\section{Dew-point condition for a SiGe alloy}

\subsection{Premises and result}

An ideal gas at temperature $T$ and total pressure $P$ consists of H$_2$, HCl and carriers of silicon and germanium, all at positive partial pressures. Each carrier is monomeric: it has the formula MH$_b$Cl$_c$, with a single atom of M = Si or Ge. We write $h=p_{\mathrm{HCl}}$ and $w=p_{\mathrm{H_2}}$ for the pressures present in the gas, as distinct from those of the feed. The total pressures of the silicon and germanium carriers are
\begin{equation}
S=\sum_{i\in\mathrm{Si}}p_i ,\qquad G=\sum_{i\in\mathrm{Ge}}p_i .
\end{equation}
The solid is an ideal, unstrained bulk alloy Si$_{1-x}$Ge$_x$ without interface energy. A solid is said to form when it is built from atoms supplied by the gas, with no other solid consumed.

Each carrier is linked to its pure element by the reaction
\begin{equation}
\mathrm{M(s)}+c\,\mathrm{HCl}+\frac{b-c}{2}\,\mathrm{H_2}\rightleftharpoons \mathrm{MH}_b\mathrm{Cl}_c ,
\label{eq:dew-reaction}
\end{equation}
where a negative coefficient puts H$_2$ on the right. Its equilibrium constant $K_i$ refers the gases to the standard pressure $p^\circ=1$ atm and the solid to the pure element at $T$ and $P$. By the law of mass action, the pressure of carrier $i$ over the pure element, at the given $h$ and $w$, is
\begin{equation}
p_i^0=p^\circ K_i\left(\frac{h}{p^\circ}\right)^{c_i}\left(\frac{w}{p^\circ}\right)^{(b_i-c_i)/2},
\label{eq:dew-pure}
\end{equation}
and the totals over the pure elements are
\begin{equation}
S_0=\sum_{i\in\mathrm{Si}}p_i^0 ,\qquad G_0=\sum_{i\in\mathrm{Ge}}p_i^0 .
\label{eq:dew-totals}
\end{equation}

The gas is taken to be in internal equilibrium: the reactions with HCl and H$_2$ that convert one carrier of an element into another are equilibrated, whether or not a solid is present. Such a reaction is the difference of two reactions \eqref{eq:dew-reaction}. Since each carrier holds one atom of M, the solid cancels, and mass action gives $p_i/p_{i'}=p_i^0/p_{i'}^0$. The ratio $p_i/p_i^0$ thus has one value for all carriers of an element, and summing over them identifies it:
\begin{equation}
\frac{p_i}{p_i^0}=s\equiv\frac{S}{S_0}\quad(i\in\mathrm{Si}),\qquad
\frac{p_i}{p_i^0}=g\equiv\frac{G}{G_0}\quad(i\in\mathrm{Ge}).
\label{eq:dew-ratios}
\end{equation}

The result to be derived is that a solid forms if and only if
\begin{equation}
\sigma\equiv\frac{S}{S_0}+\frac{G}{G_0}>1 .
\label{eq:dew-criterion}
\end{equation}
The boundary $\sigma=1$ is the dew point, and the first solid, which appears there, has
\begin{equation}
x_{\mathrm d}=\frac{G}{G_0},\qquad 1-x_{\mathrm d}=\frac{S}{S_0}.
\label{eq:dew-first}
\end{equation}

\subsection{First route: minimum of the Gibbs energy}

Take a closed sample of $N$ moles of the gas at fixed $T$ and $P$, with no solid present. By the second law, a solid can form if some state that contains solid, and has the same atoms, has a lower Gibbs energy $\Phi$. We compare the gas with all such states.

The chemical potential of any gas species $j$ is $\mu_j=\mu_j^\circ+RT\ln(p_j/p^\circ)$, with $R$ the gas constant. Define potentials per mole of hydrogen and chlorine atoms in the initial gas by
\begin{equation}
\lambda_{\mathrm H}=\tfrac12\mu_{\mathrm{H_2}},\qquad
\lambda_{\mathrm{Cl}}=\mu_{\mathrm{HCl}}-\tfrac12\mu_{\mathrm{H_2}} .
\end{equation}
At the pressure $p_i^0$, reaction \eqref{eq:dew-reaction} is in equilibrium, so the carrier would have the potential $\mu_{\mathrm M}^*+b_i\lambda_{\mathrm H}+c_i\lambda_{\mathrm{Cl}}$, where $\mu_{\mathrm M}^*$ belongs to the pure solid. At its actual pressure the potential is higher by $RT\ln(p_i/p_i^0)$. With Eq.~\eqref{eq:dew-ratios} this gives $\mu_i=\lambda_{\mathrm M}+b_i\lambda_{\mathrm H}+c_i\lambda_{\mathrm{Cl}}$, where
\begin{equation}
\lambda_{\mathrm{Si}}=\mu_{\mathrm{Si}}^*+RT\ln s,\qquad
\lambda_{\mathrm{Ge}}=\mu_{\mathrm{Ge}}^*+RT\ln g .
\label{eq:dew-lambda}
\end{equation}
The potential of every species is therefore the sum of the $\lambda$ of its atoms, and the initial Gibbs energy $\Phi=\sum_j n_j\mu_j$, with $n_j$ the amount of species $j$, is the sum of $\lambda$ over all atoms of the sample.

Now consider a trial state with $n$ moles of atoms in an alloy of composition $x$. The remaining gas has amounts $n_j'$, total amount $N'$ and mole fractions $y_j'$ in place of the initial $y_j$; it need not be in internal equilibrium. The molar Gibbs energy of the ideal alloy is
\begin{equation}
\phi(x)=(1-x)\mu_{\mathrm{Si}}^*+x\mu_{\mathrm{Ge}}^*
+RT\left[(1-x)\ln(1-x)+x\ln x\right],
\label{eq:dew-alloy}
\end{equation}
with $0\ln 0=0$. Since the total pressure is unchanged, the trial state has
\begin{equation}
\Phi'=n\phi(x)+\sum_j n_j'\left[\mu_j+RT\ln\frac{y_j'}{y_j}\right],
\end{equation}
where the $\mu_j$ are those of the initial gas. The sum $\sum_j n_j'\mu_j$ counts $\lambda$ for each atom left in the gas, so conservation of atoms makes it equal to $\Phi-n[(1-x)\lambda_{\mathrm{Si}}+x\lambda_{\mathrm{Ge}}]$. Inserting Eqs.~\eqref{eq:dew-lambda} and \eqref{eq:dew-alloy}, we obtain
\begin{equation}
\frac{\Phi'-\Phi}{RT}=n f(x)+N'D ,
\label{eq:dew-change}
\end{equation}
with
\begin{equation}
f(x)=(1-x)\ln\frac{1-x}{s}+x\ln\frac{x}{g},\qquad
D=\sum_j y_j'\ln\frac{y_j'}{y_j}.
\label{eq:dew-f}
\end{equation}
By Gibbs' inequality for two normalized distributions, $D$ is positive unless the two gas compositions coincide, in which case it vanishes.

The derivatives of $f$ are
\begin{equation}
f'(x)=\ln\frac{x\,s}{(1-x)\,g},\qquad f''(x)=\frac{1}{x(1-x)}>0 .
\end{equation}
Hence $f$ is strictly convex and has a single minimum, at $x/(1-x)=g/s$. There both logarithms in $f$ equal $-\ln\sigma$, so
\begin{equation}
x^*=\frac{g}{\sigma},\qquad f(x^*)=-\ln\sigma .
\label{eq:dew-minimum}
\end{equation}

Suppose first that $\sigma\le1$. Then $f(x)\ge0$ for every $x$. Any $n>0$ lowers the ratio of silicon plus germanium to hydrogen in the gas, so the gas composition changes and $D>0$. Equation~\eqref{eq:dew-change} gives $\Phi'>\Phi$, and no solid forms. If the solid has several portions of different composition, $nf(x)$ becomes a sum of non-negative terms, with the same conclusion.

Suppose next that $\sigma>1$. Form a small amount $n$ of alloy of composition $x^*$ by running reaction \eqref{eq:dew-reaction} backward for one carrier of each element. The changes $\delta_j=y_j'-y_j$ are of order $n/N$ and add up to zero, so the expansion of $D$ starts with $\frac12\sum_j\delta_j^2/y_j$. Consequently
\begin{equation}
\frac{\Phi'-\Phi}{RT}=-n\ln\sigma+O(n^2/N),
\end{equation}
which is negative for small enough $n$. This proves the criterion \eqref{eq:dew-criterion}. In the limit $N\to\infty$ at fixed $n$, the pressures $h$, $w$, $S$ and $G$ stay fixed during deposition, and $RTf(x)$ is the whole change of Gibbs energy per mole of solid.

At $\sigma=1$ the function $f$ vanishes at $x^*=g$ and is positive elsewhere. This one alloy coexists with the gas, which proves Eq.~\eqref{eq:dew-first}.

The end values of $f$ are $f(0)=-\ln s$ and $f(1)=-\ln g$. In the region
\begin{equation}
s<1,\qquad g<1,\qquad s+g>1 ,
\label{eq:dew-window}
\end{equation}
both are positive while the minimum is negative. Each pure element then lowers the Gibbs energy by dissolving in the gas, yet an alloy lowers it by growing. The difference is the mixing term of Eq.~\eqref{eq:dew-alloy}, without which $f$ would be the straight line between its two positive end values.

\subsection{Second route: balance of surface fluxes}

Let a gas of fixed composition flow over a seed crystal whose outermost layer has the germanium fraction $x$. Carrier $i$ delivers atoms of its element at the rate $k_ip_i$ per unit area. Atoms of that element leave in the form of carrier $i$ at the rate $e_ix_{\mathrm M}$, where $x_{\mathrm{Si}}=1-x$ and $x_{\mathrm{Ge}}=x$. The positive coefficients $k_i$ and $e_i$ may depend on $T$, $h$ and $w$, but not on $x$ or on the carrier pressures. On this route, that premise defines the ideal alloy.

Over the pure element in equilibrium, $x_{\mathrm M}=1$ and $p_i=p_i^0$. Detailed balance requires delivery and removal to cancel there for each carrier, so $e_i=k_ip_i^0$. The net flux through carrier $i$ is then $k_i(p_i-x_{\mathrm M}p_i^0)$, counted positive toward the solid. Summing over carriers with Eq.~\eqref{eq:dew-ratios} gives
\begin{equation}
J_{\mathrm{Si}}=A\,[s-(1-x)],\qquad J_{\mathrm{Ge}}=B\,(g-x),
\label{eq:dew-fluxes}
\end{equation}
where
\begin{equation}
A=\sum_{i\in\mathrm{Si}}k_ip_i^0,\qquad B=\sum_{i\in\mathrm{Ge}}k_ip_i^0
\end{equation}
are the gross removal rates of pure silicon and pure germanium.

To show that $\sigma>1$ is necessary, divide each flux by its removal rate and add. The surface composition cancels:
\begin{equation}
\frac{J_{\mathrm{Si}}}{A}+\frac{J_{\mathrm{Ge}}}{B}=\sigma-1 .
\end{equation}
Whatever the history of $x$, the net numbers of atoms per unit area gained by the solid in a time $t$ obey
\begin{equation}
\frac{N_{\mathrm{Si}}}{A}+\frac{N_{\mathrm{Ge}}}{B}=(\sigma-1)\,t .
\label{eq:dew-gain}
\end{equation}
A solid built from the gas has neither number negative and at least one positive, which requires $\sigma>1$. For $\sigma\le1$, any gain of one element is accompanied by a loss of the other from the seed.

To show that $\sigma>1$ is sufficient, we construct a state of steady growth. Let the outermost layer hold a fixed number $\Gamma$ of atoms per unit area, be well mixed, and be buried without change of composition while the total flux $J=J_{\mathrm{Si}}+J_{\mathrm{Ge}}$ is positive. Its germanium balance is
\begin{equation}
\Gamma\frac{dx}{dt}=J_{\mathrm{Ge}}-xJ
=B(1-x)(g-x)-Ax(s-1+x)\equiv Q(x).
\label{eq:dew-layer}
\end{equation}
A steady composition $x_{\mathrm k}$ has $J_{\mathrm{Ge}}=x_{\mathrm k}J$ and $J_{\mathrm{Si}}=(1-x_{\mathrm k})J$. With Eq.~\eqref{eq:dew-fluxes}, these conditions become
\begin{equation}
1-x_{\mathrm k}=\frac{As}{A+J},\qquad x_{\mathrm k}=\frac{Bg}{B+J}.
\label{eq:dew-steady}
\end{equation}
The two fractions must add up to one. Clearing the denominators gives
\begin{equation}
J^2+CJ-AB(\sigma-1)=0,\qquad C=A(1-s)+B(1-g).
\end{equation}
For $\sigma>1$ the product of the roots is negative, so one root is positive:
\begin{equation}
J=\tfrac12\left[\sqrt{C^2+4AB(\sigma-1)}-C\right].
\label{eq:dew-rate}
\end{equation}
With this root both fractions in Eq.~\eqref{eq:dew-steady} are positive, and since they add up to one, $0<x_{\mathrm k}<1$. The state is stable against small changes of $x$: the polynomial $Q$ has degree at most two, with $Q(0)=Bg>0$ and $Q(1)=-As<0$, so it crosses zero once between these ends, from positive to negative. A stable growing alloy thus exists for every $\sigma>1$, which completes the second proof of the criterion \eqref{eq:dew-criterion}.

As $\sigma$ falls to one, $C$ tends to $Ag+Bs>0$, and to first order in $\sigma-1$
\begin{equation}
J=\frac{\sigma-1}{s/A+g/B}.
\end{equation}
The growth rate goes to zero, and Eq.~\eqref{eq:dew-steady} gives $x_{\mathrm k}\to g$ and $1-x_{\mathrm k}\to s$ for any $A$ and $B$. This is Eq.~\eqref{eq:dew-first}.

In the region \eqref{eq:dew-window}, the silicon flux on pure silicon, $A(s-1)$, and the germanium flux on pure germanium, $B(g-1)$, are both negative: neither element can grow as a pure solid. On an alloy with $1-s<x<g$ both fluxes are positive, because dilution lowers the removal rate of each element and leaves its delivery rate unchanged.

\subsection{What each route assumes}

Both routes use an ideal gas, monomeric carriers and internal equilibrium of the gas. These premises enter through Eqs.~\eqref{eq:dew-pure} and \eqref{eq:dew-ratios}, which reduce all the carriers to the two numbers $s$ and $g$. Both require $S_0$ and $G_0$ to be evaluated at the $T$, $h$ and $w$ of the gas under test.

The first route adds the second law for a closed system at fixed $T$ and $P$, and the Gibbs energy \eqref{eq:dew-alloy} of a bulk solid with ideal mixing. It uses no seed and no rate law, and it establishes which state is stable. If the solid carries an additional molar Gibbs energy $RT\varepsilon(x)\ge0$, from strain or from non-ideal mixing, the same steps replace $f$ by $f+\varepsilon$. By Eq.~\eqref{eq:dew-minimum}, $\sigma>1$ then remains necessary, and $\ln\sigma>\varepsilon(x^*)$ is sufficient.

The second route uses no entropy of mixing and no minimum principle. It assumes a seed, fixed pressures at the surface, delivery linear in the carrier pressures, removal linear in the surface fractions, detailed balance, and burial without segregation. Internal equilibrium of the gas serves to write the summed fluxes in terms of $S$ and $G$. Without it, Eq.~\eqref{eq:dew-fluxes} and the criterion $s+g>1$ still follow, provided that $s$ and $g$ are redefined as $\sum_ik_ip_i/\sum_ik_ip_i^0$, summed over the carriers of the respective element.

The two definitions of the ideal alloy agree at equilibrium. Vanishing fluxes in Eq.~\eqref{eq:dew-fluxes} give $s=1-x$ and $g=x$, and so does equating the potentials \eqref{eq:dew-lambda} to the potentials $\mu_{\mathrm M}^*+RT\ln x_{\mathrm M}$ of the alloy.

Beyond the dew point the routes single out different compositions: $x^*$ gives the largest drop of Gibbs energy per atom, whereas $x_{\mathrm k}$ grows steadily. Equation~\eqref{eq:dew-steady} relates them by
\begin{equation}
\frac{x_{\mathrm k}}{1-x_{\mathrm k}}=\frac{x^*}{1-x^*}\,\frac{1+J/A}{1+J/B}.
\end{equation}
For $\sigma>1$ they coincide when $A=B$, and $x_{\mathrm k}$ exceeds $x^*$ when $B>A$. Both lie below $G/G_0$ and reach it at the dew point. Since $1-x_{\mathrm k}<s$ and $x_{\mathrm k}<g$, both logarithms in $f(x_{\mathrm k})$ are negative, so the steady growth of the second route lowers the Gibbs energy of the first.

\subsection{A model gas fed with dichlorosilane, germane and HCl}

Let SiH$_2$Cl$_2$, GeH$_4$, HCl and H$_2$ be fed in the molar ratios $1:q:r:m$ at $750\,^\circ$C and $P=20$ Torr. Take $q=0.04$, and set the hydrogen feed so that $S=0.2$ Torr, which makes $G=qS=0.008$ Torr. The model has six carriers with assumed, round equilibrium constants: $1$ for SiCl$_2$, $20$ for SiH$_2$Cl$_2$, $2 \times 10^{4}$ for SiHCl$_3$, $2 \times 10^{6}$ for SiCl$_4$, $2$ for GeCl$_2$ and $1 \times 10^{-9}$ for GeH$_4$. All numbers that follow are results of this model.

Before any solid forms, the total pressure and the chlorine and hydrogen balances give
\begin{equation}
\begin{aligned}
w&=P-h-S-G,\\
r&=h/S+\bar c_{\mathrm{Si}}+q\,\bar c_{\mathrm{Ge}}-2,\\
2m&=(h+2w)/S+\bar b_{\mathrm{Si}}+q\,\bar b_{\mathrm{Ge}}-2-4q-r,
\end{aligned}
\end{equation}
where the bars denote averages over the carriers of an element with the weights $p_i^0$. Each $h$ therefore fixes a feed and, through Eqs.~\eqref{eq:dew-pure} and \eqref{eq:dew-totals}, the values of $S_0$ and $G_0$. Table~\ref{tab:dew-model} lists four such states.

\begin{table}[ht]
\centering
\caption{States of the model gas before deposition. Pressures are in Torr, and $r$ is the feed ratio of HCl to SiH$_2$Cl$_2$.}
\label{tab:dew-model}
\begin{tabular}{ccccccc}
\hline
$h$ & $r$ & $S_0$ & $G_0$ & $s$ & $g$ & $\sigma$\\
\hline
$0.2$ & $2.40$ & $0.0248$ & $0.00408$ & $8.06$ & $1.96$ & $10.0$\\
$0.3$ & $3.07$ & $0.0995$ & $0.00923$ & $2.01$ & $0.866$ & $2.88$\\
$0.4$ & $3.68$ & $0.278$ & $0.0165$ & $0.718$ & $0.485$ & $1.20$\\
$0.5$ & $4.25$ & $0.632$ & $0.0259$ & $0.316$ & $0.309$ & $0.625$\\
\hline
\end{tabular}
\end{table}

Both $S_0$ and $G_0$ are convex in $h$ and have positive slopes at the first row, so $s$, $g$ and $\sigma$ fall throughout the tabulated range. Germanium cannot grow as a pure solid ($g<1$) above $h=0.279$ Torr, nor can silicon ($s<1$) above $h=0.365$ Torr, where $r=3.47$. The alloy continues to form up to the dew point at $h=0.426$ Torr, where $r=3.83$ and $m=95.1$. Between the last two pressures the gas lies in the region \eqref{eq:dew-window}.

The HCl pressure $h$ is varied in the figure, which shows $s$, $g$ and their sum $\sigma$ on a logarithmic scale at $750\,^\circ$C, $P=20$ Torr, $S=0.2$ Torr and $q=0.04$. As $h$ rises, $g$ falls below one first, then $s$, and $\sigma$ last. Between the two vertical lines the gas is undersaturated with respect to both pure elements, yet $\sigma>1$ and the alloy still forms.

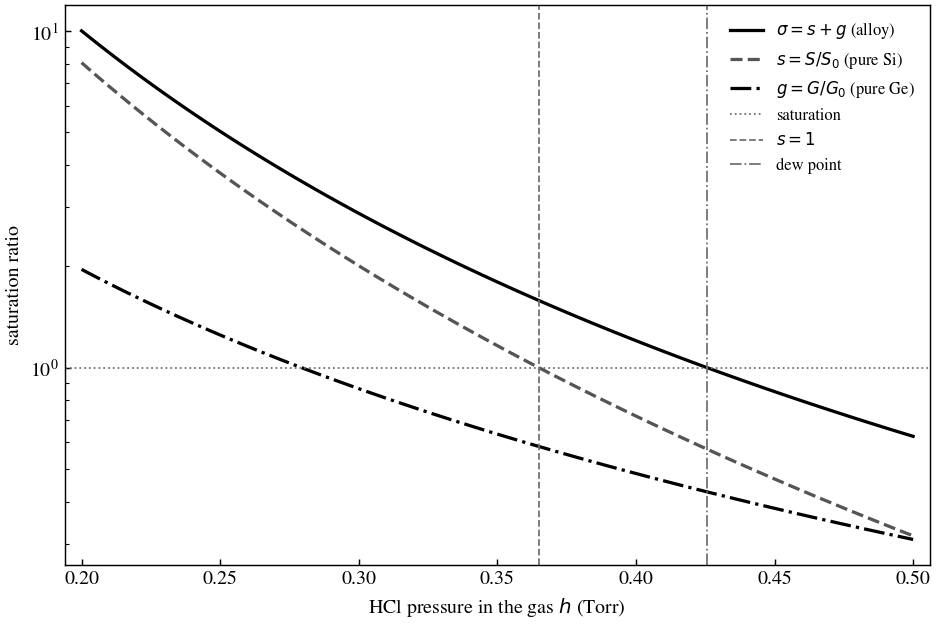

The first solid has $x_{\mathrm d}=0.427$, although germanium makes up a fraction $0.0385$ of the carriers. The enrichment follows from Eq.~\eqref{eq:dew-first}, which gives $x_{\mathrm d}/(1-x_{\mathrm d})=qS_0/G_0$, with $S_0/G_0=18.7$ at the dew point.

In the third row, depositing pure silicon would raise the Gibbs energy by $29.2$ meV per atom and depositing pure germanium by $63.8$ meV per atom, whereas the alloy with $x^*=0.403$ lowers it by $16.3$ meV per atom. For assumed ratios $B/A=0.1$ and $10$, Eqs.~\eqref{eq:dew-steady} and \eqref{eq:dew-rate} give $x_{\mathrm k}=0.318$ and $0.468$, with $J/A=0.0526$ and $0.351$. Both compositions lie between $1-s=0.282$ and $g=0.485$, the interval in which the solid gains both elements.